Does the Penrose–Onsager criterion survive three condensates?

For N sodium-23 atoms with F = 1 in a spin singlet, I find three eigenvalues N/3 of the one-body density matrix. Where does the link between condensation and long-range order assume a single condensate, and how large is the correction here?

Answer

The assumption enters when a sum over macroscopic eigenvalues is cut off after its first term.

Let ρ₁(r,r′) be the spin matrix with (m,l) entry ⟨ψₗ†(r′)ψₘ(r)⟩. As an operator on space and spin, ρ₁ has eigenvalues N₀ ≥ N₁ ≥ … ≥ 0, which sum to N. Put fᵢ = Nᵢ/N, and let N and the volume V grow at fixed n = N/V, assuming that the fᵢ converge. Condensation means that f₀ has a nonzero limit.

With tr the spin trace, orthonormality of the eigenfunctions gives

A = N⁻² ∬ tr[ρ₁(r,r′)†ρ₁(r,r′)] d³r d³r′ = Σ fᵢ².

Keeping the first term gives a lower bound, and fᵢ² ≤ f₀fᵢ gives an upper one:

f₀² ≤ A ≤ f₀.

So condensation holds if and only if A stays bounded away from zero, however many eigenvalues are macroscopic.

Where the assumption enters

Let p eigenvalues be macroscopic. The others contribute at most fₚ to A, and fₚ → 0.

Take a uniform state in a periodic box. Assume that the p macroscopic modes have zero momentum and orthonormal spinors χᵢ, and that the rest tends to an integrable momentum distribution. By the Riemann–Lebesgue lemma the rest drops out when |r − r′| → ∞ after the thermodynamic limit, leaving

ρ₁ → C = n Σ fᵢχᵢχᵢ†, summed over i < p.

Hence A → tr(C²)/n², and condensation is equivalent to long-range order, C ≠ 0. The single-condensate assumption is the next step, p = 1, which gives A → f₀² and tr C = N₀/V.

The correction

Keeping all p terms, with sums over 1 ≤ i < p,

A → f₀²(1 + δ), δ = Σ (fᵢ/f₀)²,

tr C = (N₀/V)(1 + η), η = Σ fᵢ/f₀.

For δ < 1 we can expand:

√A → f₀√(1 + δ) = f₀(1 + δ/2 + …).

Weak extra condensates thus change the long-range limit at first order in their fractions, and √A at second order.

Size in the singlet

Take N even and all atoms at zero momentum. Let a₊†, a₀†, a₋† create atoms with m = +1, 0, −1, and take

|Ψ⟩ ∝ (a₀†² − 2a₊†a₋†)^(N/2) |vacuum⟩.

The bracket commutes with the total-spin operators Sz = a₊†a₊ − a₋†a₋ and S₊ = √2(a₊†a₀ + a₀†a₋). Both therefore annihilate |Ψ⟩, so it is rotation invariant, and ⟨aₗ†aₘ⟩ commutes with the spin-1 matrices. The z component forces it to be diagonal, and the raising matrix makes its diagonal entries equal. Thus f₀ = f₁ = f₂ = 1/3 and δ = η = 2.

Then A = 1/3, three times the single-condensate value 1/9, and it reaches the upper bound f₀. Reading √A = 0.577 as the largest condensate fraction overestimates f₀ by 73.2%. Since δ = 2 lies outside the expansion's range, the full square root is needed: f₀(1 + δ/2) = 2/3 overshoots it by 15.5%.

Finally, C is n/3 times the unit matrix. At an assumed model density of 10¹⁴ cm⁻³, the single-condensate formula gives tr C = 3.33 × 10¹³ cm⁻³. The other two condensates add 6.67 × 10¹³ cm⁻³, restoring tr C = n.

How fast do the corrections grow on the way from one condensate to the singlet? The plot shows tr C and √A, divided by their single-condensate values N₀/V and f₀, for two extra condensates of equal weight f₁ = f₂: tr C rises linearly in f₁/f₀, while √A starts quadratically and at first follows its expansion. At the singlet, f₁/f₀ = 1, the factors reach 3 and 1.73, whereas the expansion, used beyond its range δ < 1, gives 2 for the latter.

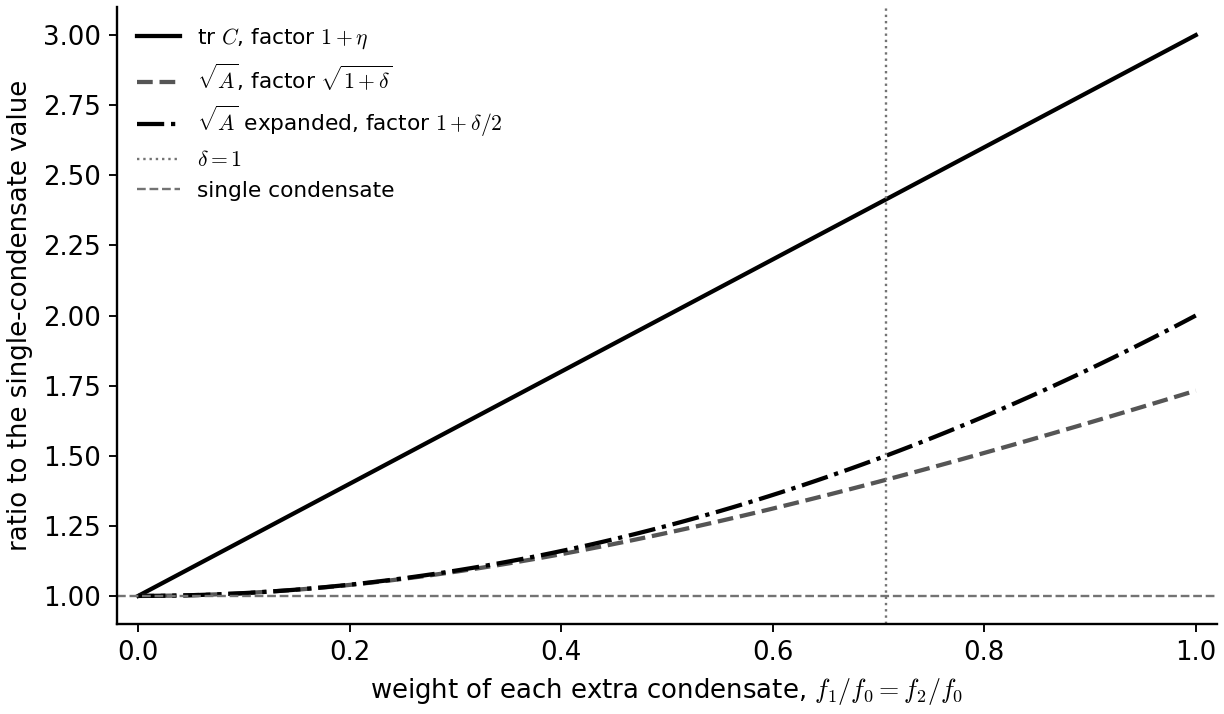

